# Fresnel error bound for a mask spectrum at 248 nm

## Setup and conventions

I want a gap that keeps the Fresnel propagator within a stated tolerance for every order of a mask spectrum. The mask is a grating of period $p$ = 500 nm in the plane $z=0$, lit at normal incidence by a plane wave of vacuum wavelength $\lambda$ = 248 nm. The image plane lies at $z=g$ with $g$ = 2000 nm, and the gap is vacuum. The field is scalar, with time factor $e^{-i\omega t}$, so $e^{+ikz}$ with $k=2\pi/\lambda$ travels from the mask to the image plane.

I define the field just behind the mask as a finite sum of orders,

$$U(x,0)=\sum_{m=-M}^{M} t_m\,e^{2\pi i f_m x},\qquad f_m=\frac{m}{p},\qquad M=3 .$$

I write $f=|f_m|$ and $s=\lambda f$. The Helmholtz equation, with no wave coming back from beyond the gap, multiplies each order by

$$H=e^{ikgq},\qquad q=\begin{cases}\sqrt{1-s^2}, & s\le 1,\\ i\sqrt{s^2-1}, & s>1.\end{cases}$$

The sign of the second branch makes the evanescent orders decay away from the mask. The Fresnel propagator replaces $q$ by $1-s^2/2$:

$$H_F=e^{ikg(1-s^2/2)} .$$

My error measure is $\Delta=|H_F-H|$, and I ask for $\Delta\le e$ in all orders up to the third, with tolerance $e$ = 0.1.

## Wrong attempt: the answer in this section is wrong

I expand the root,

$$q=1-\frac{s^2}{2}-\frac{s^4}{8}-\dots$$

The Fresnel propagator keeps the first two terms. The first phase it drops has the magnitude

$$\varphi_4=kg\,\frac{s^4}{8}=\frac{\pi\lambda^3 g f^4}{4}.$$

For a real phase, $|e^{i\varphi}-1|\le|\varphi|$, so I write

$$\Delta\le\varphi_4 .\tag{W}$$

The right side grows with $f$, so the third order sets the limit. I put $f=3/p$ and solve for the gap:

$$g_{\rm wrong}=\frac{4e}{\pi\lambda^3(3/p)^4}.$$

This gives 6.44 nm, and I conclude, wrongly, that this gap keeps all orders up to the third within the tolerance.

## The symptom

I put this gap back into the two transfer functions without expanding anything. For the third order $s$ = 1.49, which is above one. The order is therefore evanescent, and at the gap just found $|H|$ = 0.835, while $|H_F|=1$. The reverse triangle inequality gives

$$\Delta\ge |H_F|-|H| ,$$

and the right side is 0.165. This exceeds the tolerance of 0.1 before any phase is considered. The full value is $\Delta$ = 0.165. The gap that was meant to guarantee the tolerance violates it.

## The faulty line

The faulty line is (W), applied at $f=3/p$. The expansion of $q$ is a binomial series in $s^2$. For $n\ge1$, the ratio of its term in $s^{2n+2}$ to its term in $s^{2n}$ is

$$\frac{2n-1}{2n+2}\,s^2 ,$$

which tends to $s^2$. For $s>1$ the terms eventually grow and the series diverges. Its partial sums are also real, whereas $q$ is imaginary there. The dropped part of the exponent is then no real phase, and the inequality for real phases does not apply to it.

Below $f=1/\lambda$ the series converges, but (W) still fails as a bound on the phase. Every term after the leading 1 is negative, so the dropped terms add up with the same sign and their sum exceeds the first of them. The second order has $s$ = 0.992, close to one. There the whole dropped phase is 3.15 times $\varphi_4$, by the closed form derived next.

## Mended derivation

**Step 1: sum the dropped part in closed form.** Both branches of $q$ satisfy $q^2=1-s^2$. Hence

$$1-\frac{s^2}{2}-q=\frac{1+q^2}{2}-q=\frac{(1-q)^2}{2}.$$

This replaces the series and holds on both sides of $f=1/\lambda$.

**Step 2: bound the difference of the exponentials.** Let $a=ikg(1-s^2/2)$ and $b=ikgq$, so that $H_F=e^a$ and $H=e^b$. Then

$$e^a-e^b=(a-b)\int_0^1 e^{\,b+\tau(a-b)}\,d\tau .$$

The real part of $a$ is zero, and that of $b$ is zero or negative. The exponent in the integral lies on the straight line between $b$ and $a$, so its real part is never positive and the integrand has modulus at most one. Therefore

$$\Delta\le|a-b|=\frac{kg}{2}\,|1-q|^2=\frac{\pi g}{\lambda}\,|1-q|^2\equiv B(f).$$

**Step 3: write out the two branches.** For $s\le1$, the identity $(1-q)(1+q)=s^2$ gives $1-q=s^2/(1+q)$. For $s>1$, $q$ is imaginary and $|1-q|^2=1+(s^2-1)=s^2$. So

$$B(f)=\begin{cases}\dfrac{\pi\lambda^3 g f^4}{(1+\sqrt{1-\lambda^2f^2})^2}, & \lambda f\le1,\\[2ex] \pi\lambda g f^2, & \lambda f>1.\end{cases}$$

At $\lambda f=1$ both expressions equal $\pi g/\lambda$. The bound rises with $f$ on both branches: below the cutoff $q$ falls and $1-q$ grows, and above it $f^2$ grows. The highest order in the spectrum therefore sets the limit.

**Step 4: solve for the gap.** The tolerance is guaranteed for all $|m|\le M$ if $B(f_M)\le e$, that is, if

$$g\le\begin{cases}\dfrac{e\,(1+\sqrt{1-\lambda^2f_M^2})^2}{\pi\lambda^3f_M^4}, & \lambda f_M\le1,\\[2ex] \dfrac{e}{\pi\lambda f_M^2}, & \lambda f_M>1.\end{cases}$$

For $M=3$ the second line applies and gives 3.57 nm. Direct evaluation of the third order at this gap gives $\Delta$ = 0.0952, inside the tolerance.

The coefficient in $B$ cannot be lowered for a bound linear in $g$ that holds at every gap. As $g\to0$, both exponents tend to zero and $|e^a-e^b|/|a-b|\to1$.

**Step 5: carry the bound to the whole field.** Let $U_F$ be the field obtained with $H_F$. By Parseval's theorem, the root-mean-square error over a period, relative to the root-mean-square mask field, is

$$\varepsilon=\left(\frac{\sum_m|t_m|^2\Delta_m^2}{\sum_m|t_m|^2}\right)^{1/2}\le B(f_M).$$

The same gap limit thus keeps $\varepsilon\le e$, whatever the coefficients $t_m$ are.

## What remains of the quartic condition

For $0<\lambda f\le1$ the transfer functions differ by a pure phase, whose accumulated magnitude is $B$. Its ratio to the first neglected term is

$$\frac{B}{\varphi_4}=\frac{4}{(1+\sqrt{1-\lambda^2f^2})^2}.$$

The ratio tends to 1 as $f\to0$ and reaches 4 at $f=1/\lambda$. This gives the quartic formula two precise meanings for propagating orders:

- $g<4e/(\pi\lambda^3f^4)$ is necessary for an accumulated phase error below $e$. It does not suffice, because $B>\varphi_4$.
- $g\le e/(\pi\lambda^3f^4)$, a quarter of that gap, suffices, because $B\le4\varphi_4$.

Beyond the cutoff, the quartic gap divided by the mended one is $4/(\lambda f)^2$. The slip therefore sets the gap too large, relative to the guaranteed one, for $1<\lambda f<2$. For the three possible choices of highest order I get:

| Highest order $M$ | $\lambda f_M$ | Quartic gap (nm) | Guaranteed gap (nm) |
|---|---|---|---|
| 1 | 0.496 | 522 | 455 |
| 2 | 0.992 | 32.6 | 10.3 |
| 3 | 1.49 | 6.44 | 3.57 |

For the third order the slip enlarges the gap by a factor of 1.81.

Step 4 gives the guaranteed gap as a function of the highest scaled frequency $\lambda f_M$, plotted here with the quartic gap for $\lambda$ = 248 nm and $e$ = 0.1; vertical lines mark the three choices of $M$ for the grating of period $p$ = 500 nm. The quartic gap lies above the guaranteed one until the curves cross at $\lambda f_M=2$, and the two are furthest apart at the cutoff $\lambda f_M=1$, close to the second order.

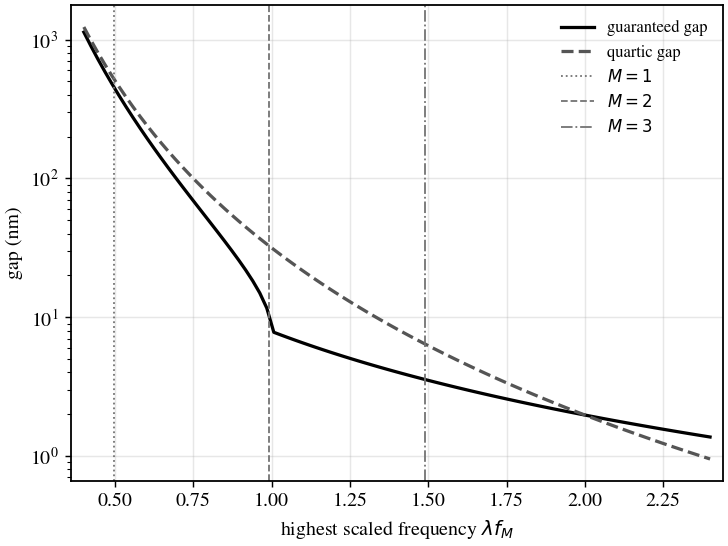

## Size of the error at the 2000 nm gap

The gap in question is larger than every guaranteed gap in the table, so I evaluate $\Delta$ directly. For the propagating orders $\Delta=2|\sin(B/2)|$. For the third order I subtract the two transfer functions as they stand. The slip treats $\varphi_4$ as the whole difference in phase and so predicts $2|\sin(\varphi_4/2)|$ in every order.

| Order | $\varphi_4$ (rad) | Actual phase error (rad) | $\Delta$ from the slip | Actual $\Delta$ |
|---|---|---|---|---|
| 1 | 0.383 | 0.439 | 0.381 | 0.436 |
| 2 | 6.13 | 19.3 | 0.149 | 0.488 |
| 3 | 31.1 | none: evanescent | 0.363 | 1 |

The slip understates $\Delta$ in all three orders. In the third it assigns a phase error to a wave whose true amplitude factor is 5.65 × 10⁻²⁵. The Fresnel propagator passes that wave at full strength, so its error is the whole order.

To weigh the orders, I take clear openings of assumed width $w$ = 200 nm, with unit field in the openings and zero field behind the lines. Centring an opening at $x=0$ gives

$$t_0=\frac{w}{p},\qquad t_m=\frac{\sin(\pi m w/p)}{\pi m}\quad(m\ne0),$$

and I keep these coefficients up to $|m|=3$. The relative root-mean-square field error is then

$$\varepsilon=\left(\frac{2\sum_{m=1}^{3}t_m^2\Delta_m^2}{t_0^2+2\sum_{m=1}^{3}t_m^2}\right)^{1/2}.$$

With the actual $\Delta_m$ it is 0.356; with the values from the slip it is 0.276. The slip thus hides 22.6 percent of the field error in this model mask. The first order alone already has $\Delta$ = 0.436, above the tolerance of 0.1, so the Fresnel propagator misses the stated target at this gap even for a spectrum cut at $M=1$. The transfer function $H$ with both branches of $q$ meets it for every $M$, since it is the solution against which $\Delta$ is measured.